\section*{Transport distribution as modes times backscattering length}

I write $e>0$ for the elementary charge, so an electron carries $-e$. My conductor has $d$ dimensions, length $L$ along $x$, cross-section $A$ and volume $\Omega=AL$. In two dimensions $A$ is a width, and in one dimension I set $A=1$. The sum $\sum_{\mathbf k}$ runs over the states of one spin, including all bands and valleys, and the spin degeneracy appears as an explicit factor 2. Wave vectors are dense enough for
\begin{equation}
\frac1\Omega\sum_{\mathbf k}\;\to\;\int\frac{d^dk}{(2\pi)^d}
\label{eq:dense}
\end{equation}
to hold in each valley. I measure $\mathbf k$ from the centre of its valley and assume $E_{\mathbf k}=E_{-\mathbf k}$ and $\tau_{\mathbf k}=\tau_{-\mathbf k}$ there. The velocity component along the field is $v_x=\hbar^{-1}\partial E_{\mathbf k}/\partial k_x$.

\subsection*{Problem 1: from the Boltzmann equation to one function of energy}

A weak, uniform, steady field $\mathcal E$ points along $x$. Scattering is described by a relaxation time $\tau_{\mathbf k}$, and each band responds independently. Show that the conductivity is an average of a function $\Sigma(E)$ over the thermal window $-\partial f_0/\partial E$, where $f_0$ is the Fermi function.

\textbf{Solution.} The force on an electron is $-e\mathcal E$, so the steady Boltzmann equation reads
\begin{equation}
-\frac{e\mathcal E}{\hbar}\,\frac{\partial f}{\partial k_x}=-\frac{f-f_0}{\tau_{\mathbf k}} .
\end{equation}
To first order in the field I replace $f$ by $f_0$ on the left. The chain rule gives $\partial f_0/\partial k_x=\hbar v_x\,\partial f_0/\partial E$, and therefore
\begin{equation}
f-f_0=e\mathcal E\,\tau_{\mathbf k}v_x\,\frac{\partial f_0}{\partial E}.
\label{eq:df}
\end{equation}
This deviation is odd in $\mathbf k$, because $v_x$ is odd and the other factors are even. It therefore leaves the electron density unchanged.

The equilibrium part carries no current, so the current density is
\begin{equation}
J=-\frac{2e}{\Omega}\sum_{\mathbf k}v_x(f-f_0)
=\mathcal E\,\frac{2e^2}{\Omega}\sum_{\mathbf k}v_x^2\tau_{\mathbf k}\left(-\frac{\partial f_0}{\partial E}\right)_{E=E_{\mathbf k}} .
\end{equation}
I insert $1=\int\delta(E-E_{\mathbf k})\,dE$ under the sum and exchange the sum with the integral. The result is
\begin{equation}
\sigma=\int\Sigma(E)\left(-\frac{\partial f_0}{\partial E}\right)dE,\qquad
\Sigma(E)=\frac{2e^2}{\Omega}\sum_{\mathbf k}v_x^2\tau_{\mathbf k}\,\delta(E-E_{\mathbf k}).
\label{eq:Sigma}
\end{equation}
The function $\Sigma(E)$ is the transport distribution. It has the unit of a conductivity, since the window integrates to a pure number.

\subsection*{Problem 2: counting the modes}

A mode at energy $E$ is a state of one spin that moves towards $+x$ at that energy, labelled by its transverse wave vector $\mathbf k_\perp$ and, where needed, by band and valley. Let $M(E)$ be the number of modes per cross-section. Express $M$ as a sum over $\mathbf k$, and evaluate it for one isotropic valley whose states at energy $E$ lie at $|\mathbf k|=k$.

\textbf{Solution.} I fix $\mathbf k_\perp$ and look at the points $k_i$ on the $k_x$ axis where the band crosses the energy $E$. Near such a point the delta function becomes $\delta(k_x-k_i)/(\hbar|v_x|)$. The velocity cancels:
\begin{equation}
\frac1L\sum_{k_x}|v_x|\,\delta(E-E_{\mathbf k})
=\sum_i\int\frac{dk_x}{2\pi}\,|v_x|\,\frac{\delta(k_x-k_i)}{\hbar|v_x|}
=\frac{N(\mathbf k_\perp)}{h},
\end{equation}
where $N(\mathbf k_\perp)$ is the number of crossings. Grazing points with $v_x=0$ occupy zero measure in $\mathbf k_\perp$ on the surfaces treated here.

Now I sum over $\mathbf k_\perp$. The symmetry $E_{\mathbf k}=E_{-\mathbf k}$ pairs each crossing that has $v_x>0$ with one that has $v_x<0$. Half of all crossings are therefore modes, and
\begin{equation}
M(E)=\frac{h}{2\Omega}\sum_{\mathbf k}|v_x|\,\delta(E-E_{\mathbf k}).
\label{eq:M}
\end{equation}

For the isotropic valley I can count directly. In one dimension a single point moves to the right. In two dimensions the allowed $k_\perp$ fill an interval of length $2k$ at a density $1/(2\pi)$ per width. In three dimensions they fill a disc of area $\pi k^2$ at a density $1/(2\pi)^2$ per area. Hence
\begin{equation}
M_{1}=1,\qquad M_{2}=\frac{k}{\pi},\qquad M_{3}=\frac{k^2}{4\pi}.
\label{eq:Md}
\end{equation}
The dispersion enters through $k(E)$, and the speed has dropped out.

\subsection*{Problem 3: splitting off a length}

Write $\Sigma(E)$ as $(2e^2/h)\,M(E)\,\lambda(E)$ and find $\lambda$. Evaluate it for an isotropic band with speed $v(E)$ and relaxation time $\tau(E)$ in one, two and three dimensions.

\textbf{Solution.} For a quantity $X_{\mathbf k}$ I define the average over the states at energy $E$,
\begin{equation}
\langle X\rangle=\frac{\sum_{\mathbf k}X_{\mathbf k}\,\delta(E-E_{\mathbf k})}{\sum_{\mathbf k}\delta(E-E_{\mathbf k})},\qquad
D_1(E)=\frac1\Omega\sum_{\mathbf k}\delta(E-E_{\mathbf k}),
\end{equation}
with $D_1$ the density of states of one spin. Equations (\ref{eq:Sigma}) and (\ref{eq:M}) become
\begin{equation}
\Sigma=2e^2D_1\langle v_x^2\tau\rangle,\qquad M=\frac h2\,D_1\langle|v_x|\rangle .
\end{equation}
At an energy with $M\neq0$ I divide $\Sigma$ by $(2e^2/h)M$. The density of states cancels, which leaves
\begin{equation}
\Sigma(E)=\frac{2e^2}{h}\,M(E)\,\lambda(E),\qquad
\lambda(E)=\frac{2\langle v_x^2\tau\rangle}{\langle|v_x|\rangle}.
\label{eq:main}
\end{equation}

In the isotropic case $v_x=v\cos\theta$ up to a common sign, and $\tau$ leaves the average. What remains is
\begin{equation}
\lambda=2v\tau\,\frac{\langle\cos^2\theta\rangle}{\langle|\cos\theta|\rangle}.
\end{equation}
In one dimension $|\cos\theta|=1$. In two dimensions $\theta$ is uniform on the circle. In three dimensions $\cos\theta$ is uniform between $-1$ and $1$. The averages are

\begin{center}
\begin{tabular}{cccc}
$d$ & $\langle\cos^2\theta\rangle$ & $\langle|\cos\theta|\rangle$ & $\lambda/(v\tau)$\\
\hline
1 & $1$ & $1$ & $2$\\
2 & $1/2$ & $2/\pi$ & $\pi/2$\\
3 & $1/3$ & $1/2$ & $4/3$
\end{tabular}
\end{center}

The length $\lambda$ thus exceeds $v\tau$ in all three dimensions. The next problem identifies what it measures.

\subsection*{Problem 4: why this is a backscattering length}

In one dimension, electrons at energy $E$ move with speed $v$ to the right or to the left. Elastic scattering reverses their direction at a rate $r$. Find $\tau$, then find the transmission through a length $L$ between reflectionless contacts. Relate the outcome to $\lambda$, also for $d>1$.

\textbf{Solution.} Let $f_+$ and $f_-$ be the occupations of right and left movers. The exclusion factors cancel in the net rate, because $f_+(1-f_-)-f_-(1-f_+)=f_+-f_-$. Without a field or a gradient,
\begin{equation}
\frac{df_+}{dt}=-r(f_+-f_-),\qquad \frac{df_-}{dt}=+r(f_+-f_-).
\end{equation}
The difference $f_+-f_-$ decays at the rate $2r$. By (\ref{eq:df}) the response to a field is odd in $k$, so this difference is the part that relaxes with $\tau$. Hence $1/\tau=2r$.

For the steady flow I use the fluxes $I_\pm$, proportional to $vf_\pm$ and both counted positive. Right movers advance with $+v$ and left movers with $-v$, so both fluxes obey the same equation:
\begin{equation}
\frac{dI_+}{dx}=\frac{dI_-}{dx}=-\frac{I_+-I_-}{\ell},\qquad \ell=\frac vr=2v\tau .
\label{eq:flux}
\end{equation}
The length $\ell$ is the mean path before a reversal, and it equals the one-dimensional $\lambda$ of Problem 3.

To find the transmission I inject $I_+(0)=1$ from the left and nothing from the right, so $I_-(L)=0$. The net flux $j=I_+-I_-$ is constant by (\ref{eq:flux}), and $I_+$ falls linearly with slope $-j/\ell$. At the right end $I_+(L)=j$, and this gives $1-jL/\ell=j$. The transmission is
\begin{equation}
\mathcal T=j=\frac{\ell}{\ell+L}.
\label{eq:T}
\end{equation}

For $d>1$ I consider an equivalent conductor in which each of the $AM$ modes obeys (\ref{eq:flux}) with a common length $\ell(E)$. The Landauer formula for two spins gives its conductance,
\begin{equation}
G=\frac{2e^2}{h}\int A\,M(E)\,\frac{\ell(E)}{\ell(E)+L}\left(-\frac{\partial f_0}{\partial E}\right)dE .
\label{eq:G}
\end{equation}
At fixed energy and for $L\to\infty$, the product $L\mathcal T$ tends to $\ell$. The contribution of this energy to $GL/A$ then carries the weight $(2e^2/h)M\ell$. Equating this weight with $\Sigma(E)$ and using (\ref{eq:main}) gives $\ell=\lambda$. In two and three dimensions $\lambda$ is therefore the backscattering length of the two-flux conductor that has the same transport distribution.

\subsection*{Problem 5: modes of a graphene sheet}

I model a graphene sheet by two equal valleys with the bands $E=\pm\hbar v_Fk$, the same constant speed $v_F$ in both, and a relaxation time $\tau(E)$. Find $M$, $\lambda$ and $\Sigma$. Evaluate $M$ at $E=0.2$ eV for an assumed speed $v_F=1$ nm/fs, and count the modes of a strip of width $W=1000$ nm.

\textbf{Solution.} At a given $E\neq0$ each valley contributes one circle of radius $k=|E|/(\hbar v_F)$. In the lower band the velocity points against $\mathbf k$. This reversal changes neither $|v_x|$ nor $v_x^2$, so one formula serves both signs of $E$. Two valleys double the value $k/\pi$ from (\ref{eq:Md}):
\begin{equation}
M(E)=\frac{2|E|}{\pi\hbar v_F},\qquad \lambda(E)=\frac\pi2\,v_F\tau(E).
\label{eq:gM}
\end{equation}
The number of modes is proportional to $|E|$, as the circumference of the energy circle is. Multiplying the two factors removes the speed:
\begin{equation}
\Sigma(E)=\frac{2e^2}{h}\,\frac{|E|\,\tau(E)}{\hbar}=\frac{e^2|E|\,\tau(E)}{\pi\hbar^2}.
\label{eq:gS}
\end{equation}

I check this against the density of states. With two spins and two valleys it is $D=2|E|/(\pi\hbar^2v_F^2)$, and the average of $v_x^2$ is $v_F^2/2$. The product $e^2D\,v_F^2\tau/2$ reproduces (\ref{eq:gS}).

At the stated energy the model gives $M=0.193$ modes per nanometre of width and per spin. In the continuum count the strip has $MW=193$ modes per spin.

\subsection*{Problem 6: conductivity of the sheet at finite temperature}

Let the backscattering length of the model sheet follow
\begin{equation}
\lambda(E)=\lambda_0\left(\frac{|E|}{E_r}\right)^s,\qquad s=-1,\,0,\,1,
\end{equation}
with assumed values $\lambda_0=100$ nm and $E_r=0.2$ eV. Find $\sigma$ as a function of the chemical potential $\mu$ and the temperature $T$. Evaluate it at $T=300$ K for $\mu=0.2$ eV and for $\mu=0$. For $s=0$, find the resistance of a strip of width $W=1000$ nm and length $L=1000$ nm at the larger $\mu$.

\textbf{Solution.} Equations (\ref{eq:Sigma}), (\ref{eq:main}) and (\ref{eq:gM}) combine to
\begin{equation}
\sigma_s=\frac{2e^2}{h}\,\frac{2\lambda_0}{\pi\hbar v_F}\,K_s,\qquad
K_s=\int_{-\infty}^{\infty}\frac{|E|^{1+s}}{E_r^{\,s}}\left(-\frac{\partial f_0}{\partial E}\right)dE .
\label{eq:K}
\end{equation}

\emph{Case $s=-1$.} The powers of $|E|$ cancel and the window integrates to 1. This leaves $K_{-1}=E_r$, which depends on neither $\mu$ nor $T$: the growth of $M$ is offset by the shrinking of $\lambda$.

\emph{Case $s=0$.} I integrate by parts on each side of $E=0$. Electrons contribute $\int_0^\infty f_0\,dE=k_BT\ln(1+e^{\mu/k_BT})$. Holes contribute $\int_{-\infty}^0(1-f_0)\,dE=k_BT\ln(1+e^{-\mu/k_BT})$. The two terms add to
\begin{equation}
K_0=2k_BT\ln\!\left(2\cosh\frac{\mu}{2k_BT}\right)
=|\mu|+2k_BT\ln\!\left(1+e^{-|\mu|/k_BT}\right).
\label{eq:K0}
\end{equation}
The second form separates the zero-temperature value $|\mu|$ from a thermal excess. At the stated $\mu$ and $T$ this excess is 0.0226 meV, and at $\mu=0$ the whole of $K_0=2k_BT\ln2$ is thermal.

\emph{Case $s=1$.} I substitute $E=\mu+k_BTx$. The window becomes $dx/[4\cosh^2(x/2)]$, which is even in $x$, so the term linear in $x$ vanishes. The mean of $x^2$ over this window is $\pi^2/3$. Therefore
\begin{equation}
K_1=\frac{1}{E_r}\left(\mu^2+\frac{\pi^2}{3}k_B^2T^2\right).
\end{equation}

The relaxation time at $|E|=E_r$ follows from (\ref{eq:gM}) as $\tau=2\lambda_0/(\pi v_F)=63.7$ fs. In units of $2e^2/h$ the model conductivities are

\begin{center}
\begin{tabular}{ccc}
$s$ & $\mu=0.2$ eV & $\mu=0$\\
\hline
$-1$ & 19.3 & 19.3\\
$0$ & 19.3 & 3.47\\
$1$ & 20.4 & 1.06
\end{tabular}
\end{center}

In the first column the chemical potential equals $E_r$, so the three laws share the same $\Sigma(\mu)$. Their differences come from the thermal average alone. In the second column $M(\mu)=0$, yet $\sigma$ stays finite because the window reaches energies on both sides of the crossing point. Scaling $E=k_BTx$ in (\ref{eq:K}) at $\mu=0$ shows that $\sigma_s\propto T^{1+s}$. This is constant for $s=-1$, linear for $s=0$ and quadratic for $s=1$. At the stated temperature the conductivity in this column decreases as $s$ rises.

The plot below shows the three conductivities against $\mu$ at $T=300$ K, with $v_F=1$ nm/fs, $\lambda_0=100$ nm and $E_r=0.2$ eV held fixed. For $s=-1$ the line is flat, while for $s=0$ and $s=1$ the conductivity has a nonzero minimum at $\mu=0$. The curves come close together near $|\mu|=E_r$, and beyond it the conductivity rises with $s$, opposite to the order at $\mu=0$.

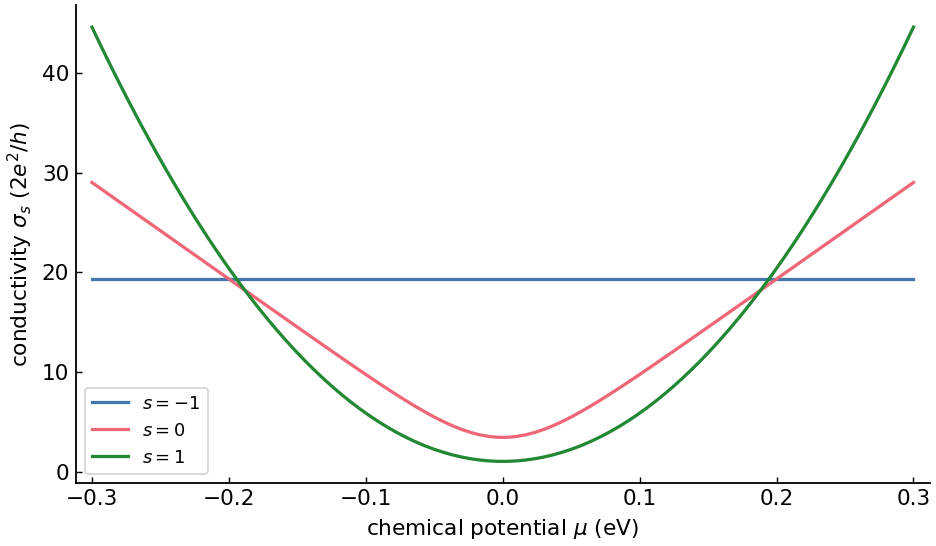

For the strip I treat the sheet as the equivalent two-flux conductor of Problem 4. With $s=0$ the transmission $\lambda_0/(\lambda_0+L)$ does not depend on energy and leaves the integral in (\ref{eq:G}). The remaining integral is the one in $\sigma_0$, so
\begin{equation}
G=\frac{\sigma_0W}{L+\lambda_0},\qquad
\frac1G=\frac{L}{\sigma_0W}+\frac{\lambda_0}{\sigma_0W}.
\end{equation}
The last term does not contain $\lambda_0$ once $\sigma_0\propto\lambda_0$ is inserted. It is the resistance $h/(2e^2W\bar M)$ of the modes themselves, where $\bar M=2K_0/(\pi\hbar v_F)$ is the thermal average of $M$. For the stated strip the total is 734 ohms, of which 66.7 ohms belong to the modes and 667 ohms to backscattering along the length.